Appendix A. Hardness and spot size of a microcontact from its resistance–force curve

A.1 Data

A gold–gold cantilever switch is closed for the first time, with a contact force F that rises stepwise through the working value F₀ = 100 µN. The table lists its resistance R. All readings were made up for this exercise and are rounded as data are, so the inferred values describe the model contact and not gold as a material.

F (µN)    R (mΩ)
50        459
70        433
100       413
150       390
200       380
300       365

Each R has a standard error σ = 1 mΩ. The forces share a calibration factor with a relative standard error of 3%. The film forming both electrodes has sheet resistance R□ = 13.4 ± 0.2 mΩ and thickness t = 2.98 ± 0.06 µm. These errors are taken as independent and Gaussian, and ± denotes one standard deviation. We seek the series resistance, the spot radius and the hardness.

A.2 Forward model

The electrodes touch in one clean circular spot of radius a and are treated as half-spaces of equal, uniform resistivity ρ = R□t. This presumes a ≪ t. Ohm's law holds locally, which presumes an electron mean free path much shorter than a, and the current is small enough to leave the temperature uniform. The leads add a force-independent resistance Rₛ.

In the half-space z ≥ 0, with r the distance from the axis, introduce oblate spheroidal coordinates

r = a√[(1 + ξ²)(1 − η²)],  z = aξη,  ξ ≥ 0,  0 ≤ η ≤ 1.

The spot is ξ = 0, and the insulating remainder of the plane is η = 0. By symmetry the spot is an equipotential, taken as φ = 0, and half the constriction voltage U drops on each side. For a potential φ(ξ), Laplace's equation becomes d/dξ[(1 + ξ²) dφ/dξ] = 0, so

φ = (U/π) arctan ξ.

No current crosses η = 0, because ξ is even in z. On the spot, aη = √(a² − r²), and the current density has magnitude U/[πρ√(a² − r²)]. Integration over the disc gives the current 2aU/ρ, hence the constriction resistance ρ/(2a).

The asperity is assumed to yield fully at every load, so that the mean contact pressure equals a constant hardness H. Without adhesion, F = πa²H, and

R = Rₛ + (ρ/2)√(πH/F).  (A1)

Replacing ρ by λρ and H by H/λ² leaves (A1) unchanged. The curve therefore fixes the product ρ√H, and the film data are needed to separate its factors.

A.3 Inversion

With x = √(F₀/F), equation (A1) is the straight line R = Rₛ + R₀x, whose slope R₀ is the constriction resistance at F₀. Let ⟨ ⟩ denote the mean over the n = 6 readings. Minimising χ² = Σ(Rᵢ − Rₛ − R₀xᵢ)²/σ² gives

R₀ = ΣwᵢRᵢ,  Rₛ = ⟨R⟩ − R₀⟨x⟩,  (A2)

where wᵢ = (xᵢ − ⟨x⟩)/S and S = Σ(xᵢ − ⟨x⟩)². Here ⟨x⟩ = 0.952 and S = 0.494, so R₀ = 112.0 mΩ and Rₛ = 300.1 mΩ. The minimum is χ² = 4.9 for 4 degrees of freedom.

The resistance R is plotted against the force F, with the six readings and the curve (A1) for the fitted Rₛ and R₀. At F₀ = 100 µN the curve lies R₀ above the level Rₛ, and this gap closes only as 1/√F. Even at the largest force the constriction still contributes 65 mΩ, so Rₛ is found by extrapolation well below the lowest reading.

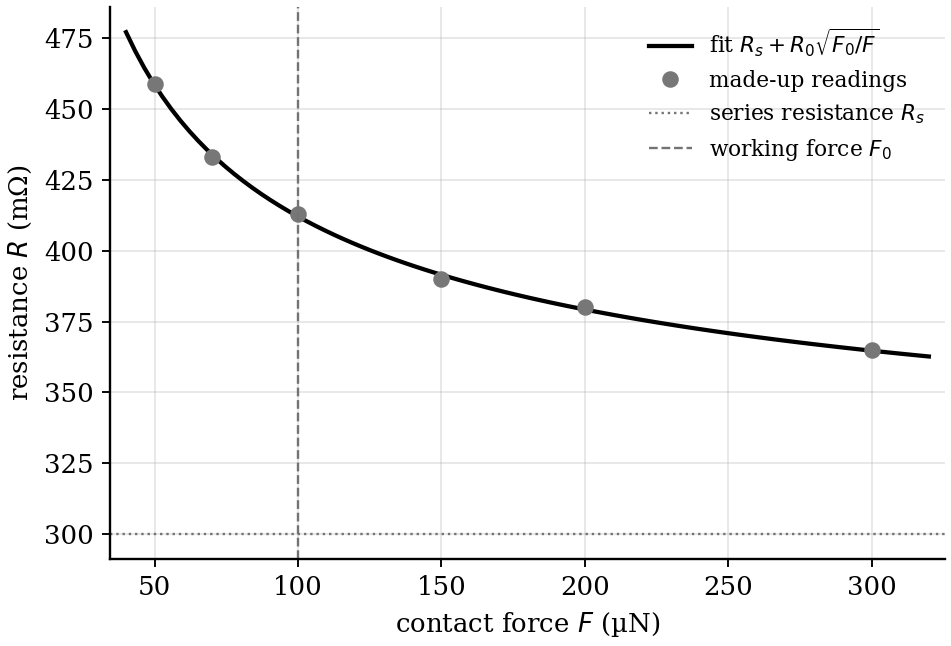

The spot radius at F₀ and the hardness follow as

a₀ = ρ/(2R₀),  H = 4F₀R₀²/(πρ²).  (A3)

The film data give ρ = 3.99 × 10⁻⁸ Ω m, whence a₀ = 178 nm and H = 1.00 GPa. At the largest force, a/t = 0.10.

A.4 Propagation of errors

The estimates (A2) are linear in the readings. Since Σwᵢ² = 1/S, and since Σwᵢ = 0 makes ⟨R⟩ and R₀ uncorrelated,

var R₀ = σ²/S,  var Rₛ = σ²(1/n + ⟨x⟩²/S),  cov(Rₛ, R₀) = −σ²⟨x⟩/S.

The standard errors are 1.4 mΩ for R₀ and 1.4 mΩ for Rₛ, with correlation coefficient −0.96.

The force calibration cancels in x and enters (A3) through F₀. To first order,

δa₀/a₀ = δρ/ρ − δR₀/R₀,
δH/H = δF₀/F₀ + 2δR₀/R₀ − 2δρ/ρ.

Writing u for a relative standard error and adding the independent variances,

u(ρ)² = u(R□)² + u(t)²,
u(a₀)² = u(ρ)² + u(R₀)²,
u(H)² = u(F₀)² + 4u(R₀)² + 4u(ρ)².  (A4)

With u(ρ) = 2.5% and u(R₀) = 1.3%, the results are

a₀ = 178 ± 5 nm,  H = 1.00 ± 0.06 GPa.

The resistivity supplies the largest share of the variance of H, 62%. Setting σ = 0 would lower u(H) from 6.4% to 5.8%.

A.5 Bias from a force offset

Suppose that an unrecorded constant force Fₐ, small against every F, adds to the load. Expanding (A1) to first order shifts each reading by −R₀xᵢ³Fₐ/(2F₀). Inserted in (A2) and (A3), these shifts bias the inferred hardness by

δH/H = −BFₐ/F₀,  B = Σwᵢxᵢ³ = 3.12.  (A5)

The part of the shifts that the straight line cannot absorb raises the expected χ² by

Δ = [R₀Fₐ/(2F₀σ)]² Σ[xᵢ³ − ⟨x³⟩ − B(xᵢ − ⟨x⟩)]².

For an assumed Fₐ = 2 µN, H is underestimated by 6.2%, about one standard error. Yet Δ = 0.32 is far below √8, the standard deviation of χ² for 4 degrees of freedom. An acceptable fit to these data thus does not exclude an offset that biases H as much as all the errors in (A4) together.